# Sidewall thinning of nanowires by holes that escape from the catalyst

In the model of metal-assisted etching treated here, a metal film with a circular opening sinks into silicon and leaves a wire standing in the opening. The oxidant is reduced at the metal, which injects holes into the silicon. Some of these holes diffuse up the wire and dissolve its sidewall. We derive how far they climb and how much radius they remove. At each prompt marked **Predict**, work out your own answer before reading on.

## Premises and conventions

The coordinate $x$ is fixed in the crystal and points upward along the wire axis. The wire has a circular cross-section of local radius $R$. The symbol $p$ denotes the mean number density of holes, and hole currents are counted in particles per unit time.

1. **Catalyst.** The catalyst sinks at a constant speed $v$, so that it lies at $x=-vt$ at time $t$. The wire leaves the catalyst plane with radius $R_0$.
2. **Source.** The hole density in the wire at the catalyst plane is held at $p_0$. There is no other source of holes. The quantities $p_0$ and $v$ are independent parameters.
3. **Transport.** The wire is free of electric field. Holes diffuse with a constant coefficient $D_p$ and do not recombine in the interior.
4. **Sidewall.** The sidewall consumes $sp$ holes per unit area and time, with a constant consumption velocity $s$. Each consumed hole removes a volume $\Omega$ of solid, and the sidewall does not dissolve without holes. If removing one atom of volume $V_a$ takes $n_h$ holes, then $\Omega=V_a/n_h$.
5. **Thin, slender wire.** The density $p$ is uniform over each cross-section; Step 2 turns this into a condition on $s$. The slope of the wall is small, $|\partial R/\partial x|\ll1$, so a slice of height $dx$ has wall area $2\pi R\,dx$ and its wall recedes radially.
6. **Long wire, stationary shape.** The wire extends upward without end, $p$ tends to zero far above the catalyst, and the profiles of $p$ and $R$ do not change in time when viewed from the catalyst.

## Step 1. Balance the holes in a slice

> **Predict.** A slice stores holes in its volume and loses them through its wall. How does the lifetime of a hole depend on the radius?

A slice of height $dx$ holds $\pi R^2p\,dx$ holes. By Fick's law, the upward current through a cross-section is

$$I=-\pi R^2D_p\frac{\partial p}{\partial x}.$$

The slice gains $-(\partial I/\partial x)\,dx$ holes per unit time by diffusion and loses $2\pi Rsp\,dx$ at the wall. Dividing the balance by $\pi\,dx$ gives

$$\frac{\partial (R^2p)}{\partial t}=D_p\frac{\partial}{\partial x}\left(R^2\frac{\partial p}{\partial x}\right)-2sRp. \tag{1}$$

The holes consumed on unit wall area remove a volume $\Omega sp$ per unit time. A volume per area and time is a recession speed, so

$$\frac{\partial R}{\partial t}=-\Omega sp. \tag{2}$$

For a wire of constant radius $R_0$, division of Eq. (1) by $R_0^2$ turns the wall term into $-p/\tau$, with

$$\tau=\frac{R_0}{2s}.$$

The lifetime is proportional to the radius, because the ratio of volume to wall area is $R_0/2$. From $\tau$ and $D_p$ we form the diffusion length

$$\lambda=\sqrt{D_p\tau}=\sqrt{\frac{D_pR_0}{2s}}. \tag{3}$$

## Step 2. Find out what "thin" means

> **Predict.** Consumption at the wall depletes the holes there, and radial diffusion replenishes them. Which dimensionless combination of $s$, $R_0$ and $D_p$ must be small for the density to be uniform across the wire?

To test the uniformity, take a cylinder of fixed radius $R_0$ with the source at rest, and keep the radial coordinate $r$. The steady density then obeys Laplace's equation. Its axially symmetric modes that are regular on the axis and decay upward are

$$p\propto J_0(\beta r/R_0)\,e^{-\beta x/R_0},$$

where $J_n$ is the Bessel function of order $n$ and $\beta>0$. The wall condition is $-D_p\,\partial p/\partial r=sp$ at $r=R_0$. With $J_0'=-J_1$ it becomes

$$\frac{\beta J_1(\beta)}{J_0(\beta)}=\mathrm{Bi},\qquad \mathrm{Bi}=\frac{sR_0}{D_p},$$

which defines the Biot number. For small $\beta$ the left side is $\beta^2/2+\beta^4/16+\dots$, so for $\mathrm{Bi}\ll1$ the lowest root satisfies $\beta^2=2\,\mathrm{Bi}\,(1-\mathrm{Bi}/4+\dots)$. The ratio of wall density to axial density, and the decay length of this mode, follow as

$$J_0(\beta)=1-\frac{\mathrm{Bi}}{2}+\dots,\qquad \frac{R_0}{\beta}=\lambda\left(1+\frac{\mathrm{Bi}}{8}+\dots\right).$$

The left side of the wall condition is negative between the first zero of $J_0$ and the first zero of $J_1$, which lies at 3.83. All higher roots therefore exceed this value, and their modes decay over less than $R_0/3$. The lowest mode reaches much farther, since $\lambda/R_0=1/\sqrt{2\,\mathrm{Bi}}$. "Thin" thus means $\mathrm{Bi}\ll1$: the mode that carries holes up the wire is then uniform across it to within a fraction $\mathrm{Bi}/2$.

## Step 3. Move with the catalyst

> **Predict.** Seen from the catalyst, which way does the silicon move? Does that motion lengthen or shorten the reach of the holes?

The height above the catalyst is $z=x+vt$. A slice at fixed $x$ has increasing $z$, so in this frame the wire rises at speed $v$. By premise 6, $p$ and $R$ are functions of $z$ alone. Hence $\partial/\partial t$ becomes $v\,d/dz$ and $\partial/\partial x$ becomes $d/dz$. With a prime for $d/dz$ from here on, Eqs. (1) and (2) read

$$v\,(R^2p)'=D_p\,(R^2p')'-2sRp, \tag{4}$$

$$vR'=-\Omega sp. \tag{5}$$

The boundary conditions are $R(0)=R_0$, $p(0)=p_0$ and $p\to0$ as $z\to\infty$.

Suppose first that the loss of radius is small compared with $R_0$. To lowest order in that loss we may put $R=R_0$ in Eq. (4). Using $2s/R_0=D_p/\lambda^2$, we obtain

$$D_pp''-vp'-\frac{D_p}{\lambda^2}\,p=0.$$

The trial solution $p=p_0e^{-z/\ell}$ gives $D_p/\ell^2+v/\ell-D_p/\lambda^2=0$. Multiplication by $-\ell^2\lambda^2/D_p$ turns this into

$$\ell^2-\mathrm{Pe}\,\lambda\,\ell-\lambda^2=0,\qquad \mathrm{Pe}=\frac{v\lambda}{D_p},$$

which defines the Péclet number. The product of the two roots is $-\lambda^2$, so one root is negative. It describes a density that grows upward and is excluded by the boundary condition. The positive root is

$$\ell=\lambda\left(\frac{\mathrm{Pe}}{2}+\sqrt{1+\frac{\mathrm{Pe}^2}{4}}\right).$$

The rising silicon carries holes with it and lengthens their reach, by a fraction $\mathrm{Pe}/2$ to first order. For $v\ll D_p/\lambda$, that is $\mathrm{Pe}\ll1$, we have $\ell\to\lambda$ and

$$p(z)=p_0\,e^{-z/\lambda}. \tag{6}$$

## Step 4. Add up the loss of radius

> **Predict.** A slice stays in the solution indefinitely after the catalyst has passed it. Does it keep thinning until it disappears? If $s$ is made four times larger at fixed $p_0$ and $v$, by what factor does the loss change?

Insert Eq. (6) into Eq. (5) and integrate from the catalyst plane to the height $z$:

$$R_0-R(z)=\frac{\Omega sp_0}{v}\int_0^z e^{-\zeta/\lambda}\,d\zeta=\delta\left(1-e^{-z/\lambda}\right). \tag{7}$$

The loss approaches the finite limit

$$\boxed{\;\delta=\frac{\Omega sp_0\lambda}{v}=\frac{\Omega p_0}{v}\sqrt{\frac{sD_pR_0}{2}}\;} \tag{8}$$

The thinning of a slice dies away because the source of holes moves away from it. The first form of Eq. (8) is the product of the recession speed at the base, $\Omega sp_0$, and an effective exposure time, $\lambda/v$. The wire has a flared foot with a height of order $\lambda$, and above the foot it approaches a cylinder of radius $R_0-\delta$.

The second form answers the other question. Making $s$ four times larger multiplies the recession speed by four but halves $\lambda$, so the loss doubles. It also shows that $\delta\propto\sqrt{R_0}$: a thinner wire loses less radius, but a larger fraction of its radius, since $\delta/R_0\propto1/\sqrt{R_0}$.

## Step 5. Check by counting holes

> **Predict.** Every hole that enters the wire is consumed at the wall. Can you recover $\delta$ from the current at the base, without following any slice?

From Eq. (6), the current that escapes from the catalyst plane into the wire is

$$I_0=\frac{\pi R_0^2D_pp_0}{\lambda}=2\pi R_0\,sp_0\lambda,$$

where the second form uses $D_pR_0=2s\lambda^2$. These holes remove a volume $\Omega I_0$ per unit time.

The shape of the foot is stationary, so the net effect of unit time is to add a length $v$ of fully thinned wire. For small loss, this length lacks a shell of volume $2\pi R_0\,\delta\,v$. Equating the two volumes gives $\delta=\Omega sp_0\lambda/v$, in agreement with Eq. (8).

## Step 6. Allow the loss to be large

Equation (8) makes $\delta$ proportional to $p_0$, so a high base density violates the supposition $\delta\ll R_0$ of Step 3. We now drop that supposition and keep $\mathrm{Pe}\ll1$.

> **Predict.** A narrowing wire admits fewer holes, but each hole then has less circumference to etch. Will the final loss be larger than Eq. (8), smaller, or the same?

Omit the left side of Eq. (4), which describes the carriage of holes by the moving solid; we check this omission below. Equation (5) gives $sp=-vR'/\Omega$, and therefore

$$D_p\,(R^2p')'=2sRp=-\frac{v}{\Omega}\,(R^2)'.$$

Both ends of this equation are derivatives. Let the radius tend to $R_\infty>0$ far above the catalyst, where $p$ and $p'$ vanish. Integration from $z$ to infinity yields

$$-D_pR^2p'=\frac{v}{\Omega}\left(R^2-R_\infty^2\right). \tag{9}$$

After multiplication by $\pi$, this is the count of Step 5 at an arbitrary height: the current through a cross-section supplies the holes for the ring of material that has yet to be removed.

Since $p>0$, Eq. (5) makes $R$ a strictly decreasing function of $z$, so $R$ can serve as the independent variable. Divide $p'$ from Eq. (9) by $R'=-\Omega sp/v$ and multiply by $p$:

$$p\,\frac{dp}{dR}=\frac{v^2}{\Omega^2sD_p}\left(1-\frac{R_\infty^2}{R^2}\right).$$

Integrate from $R_\infty$, where $p=0$, to $R$:

$$\frac{p^2}{2}=\frac{v^2}{\Omega^2sD_p}\left(R-2R_\infty+\frac{R_\infty^2}{R}\right)=\frac{v^2}{\Omega^2sD_p}\,\frac{(R-R_\infty)^2}{R}.$$

The positive square root is

$$p=\frac{v}{\Omega}\sqrt{\frac{2}{sD_pR}}\;(R-R_\infty). \tag{10}$$

At the base, $p=p_0$ and $R=R_0$. Solving for the loss gives

$$R_0-R_\infty=\frac{\Omega p_0}{v}\sqrt{\frac{sD_pR_0}{2}}=\delta.$$

The final loss is the same. Equation (8), with $\lambda$ evaluated at the base radius, holds for any $\delta<R_0$.

The two effects named in the prompt cancel. By Eq. (9) the base current is $(2\pi R_0\delta v/\Omega)(1-\delta/2R_0)$, which is the current of Step 5 reduced by the factor $1-\delta/2R_0$. The mean circumference of the removed ring, $\pi(R_0+R_\infty)$, is $2\pi R_0$ reduced by that same factor.

It remains to check the omitted term. Equations (9) and (10) give the ratio of the carried flux to the diffusive flux as

$$\frac{vp}{D_p|p'|}=2\,\mathrm{Pe}\,\sqrt{\frac{R}{R_0}}\;\frac{R}{R+R_\infty}\le2\,\mathrm{Pe}.$$

The condition $\mathrm{Pe}\ll1$ therefore justifies the omission at every height.

## Step 7. Find the shape and the limit of survival

> **Predict.** The final loss has not changed. Is the shape of the foot still the exponential of Eq. (7)?

Insert Eq. (10) into Eq. (5) and use Eq. (3):

$$R'=-\frac{R-R_\infty}{\lambda}\sqrt{\frac{R_0}{R}}. \tag{11}$$

The exponential of Eq. (7) obeys the same equation without the square root. That factor exceeds 1 above the base, so a given fraction of the loss is reached at a lower height than the exponential predicts.

To integrate, set $u=\sqrt{R/R_0}$ and $a=\sqrt{R_\infty/R_0}$. Equation (11) becomes

$$\frac{dz}{\lambda}=-\frac{2u^2\,du}{u^2-a^2}=-\left(2+\frac{a}{u-a}-\frac{a}{u+a}\right)du.$$

With $u=1$ at $z=0$, the result is

$$\frac{z}{\lambda}=2(1-u)+a\ln\frac{(1-a)(u+a)}{(1+a)(u-a)}. \tag{12}$$

A wire of nonzero final radius requires $\delta<R_0$. By Eq. (8), $\delta/R_0=p_0/p_c$, where the critical base density is

$$p_c=\frac{vR_0}{\Omega s\lambda}=\frac{v}{\Omega}\sqrt{\frac{2R_0}{sD_p}}. \tag{13}$$

As $p_0$ approaches $p_c$ from below, $a\to0$ and Eq. (12) becomes $R=R_0(1-z/2\lambda)^2$. The wire is then a needle that ends at the height $2\lambda$. Read at fixed $p_0$, the survival condition says that the starting radius must exceed

$$R_c=\frac{sD_p}{2}\left(\frac{\Omega p_0}{v}\right)^2. \tag{14}$$

The wall is steepest at the base, where $p$ is largest, and Eq. (5) gives the magnitude of its slope there as $\Omega sp_0/v=\delta/\lambda$. The range of validity of Eqs. (8) and (12) is thus premises 1 to 6 together with

$$\mathrm{Bi}\ll1,\qquad \mathrm{Pe}\ll1,\qquad \delta/\lambda\ll1,\qquad p_0<p_c.$$

The exponential profiles of Eqs. (6) and (7) need $\delta\ll R_0$ in addition.

## Numerical illustration: a silicon wire in an oxidant-rich solution

Take a model silicon wire with $R_0$ = 50 nm. We represent the oxidant-rich solution by a base hole density that is high on the scale of $p_c$. All parameters in the following table are assumed, so the results belong to the model and are not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Hole diffusion coefficient $D_p$ | 10 cm²/s |
| Sidewall consumption velocity $s$ | 100 cm/s |
| Catalyst speed $v$ | 15 nm/s |
| Volume per atom $V_a$ | 0.02 nm³ |
| Holes per removed atom $n_h$ | 4 |
| Base hole density $p_0$ | 2.0 × 10¹³ cm⁻³ |

> **Predict.** Compute $\lambda$, the recession speed at the base and the exposure time. Does the wire survive, and is the small-loss profile adequate?

The volume removed per hole is $\Omega$ = 0.0050 nm³. The hole lifetime is $\tau$ = 25 ns, and Eq. (3) gives $\lambda$ = 5 µm. The wall at the base recedes at $\Omega sp_0$ = 0.100 nm/s, and the exposure time is $\lambda/v$ = 333 s. Their product is the radial loss,

$\delta$ = 33.3 nm.

The three small parameters are $\mathrm{Bi}$ = 5.0 × 10⁻⁵, $\mathrm{Pe}$ = 7.5 × 10⁻¹¹ and $\delta/\lambda$ = 0.0067, each far below 1. Equation (13) gives $p_c$ = 3.0 × 10¹³ cm⁻³, so $p_0/p_c$ = 0.667. The wire survives, with a final radius $R_\infty$ = 16.7 nm.

More than half of the radius is lost, so the shape must be taken from Eq. (12). The last column below shows the heights that the small-loss profile would give.

| Fraction of $\delta$ removed | Radius (nm) | Height from Eq. (12) (µm) | Height from Eq. (7) (µm) |
|---|---|---|---|
| 1/4 | 41.7 | 1.37 | 1.44 |
| 1/2 | 33.3 | 3.12 | 3.47 |
| 3/4 | 25 | 5.74 | 6.93 |
| 9/10 | 20 | 8.79 | 11.5 |

Each stage of the thinning is reached lower on the wire than the exponential predicts, as Eq. (11) requires. The model wire narrows from a diameter of 100 nm at the catalyst toward 33.3 nm far above it. By Eq. (14), a wire etched with the same parameters keeps a nonzero final radius if it starts with a radius above $R_c$ = 22.2 nm.

The height $z$ above the catalyst runs along the horizontal axis of the figure, which shows the radius of the model wire with $R_0$ = 50 nm, $\lambda$ = 5 µm and $p_0/p_c$ = 0.667. The full profile of Eq. (12) and the exponential of Eq. (7) start with the same slope and approach the same final radius, 16.7 nm, but the full profile narrows sooner. The third curve is the limit $p_0\to p_c$ with the other parameters unchanged, a needle that ends at the height $2\lambda$ = 10 µm.

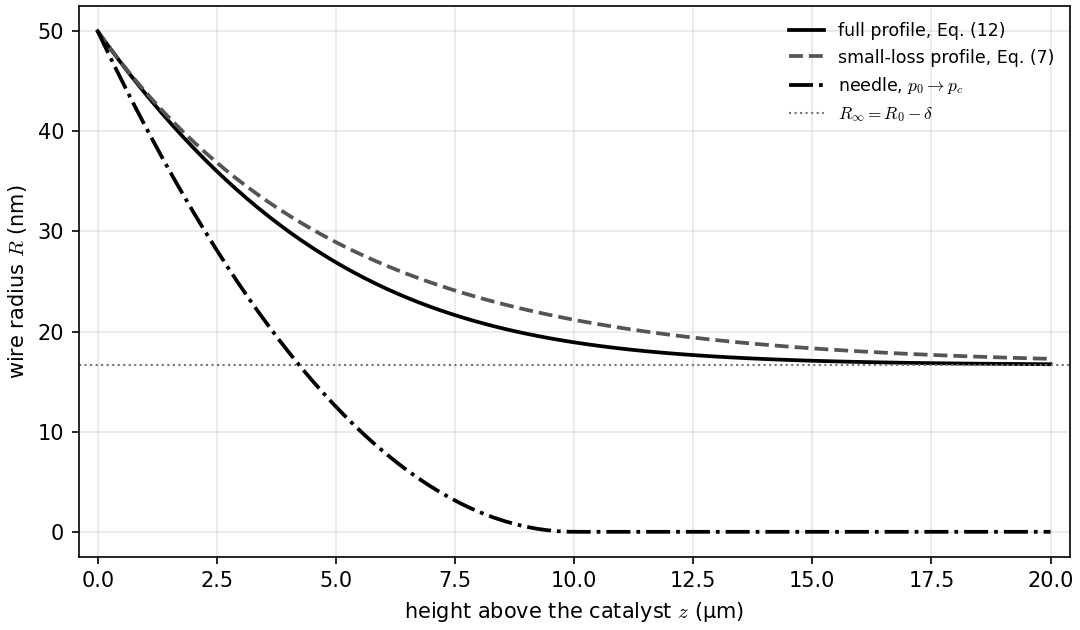

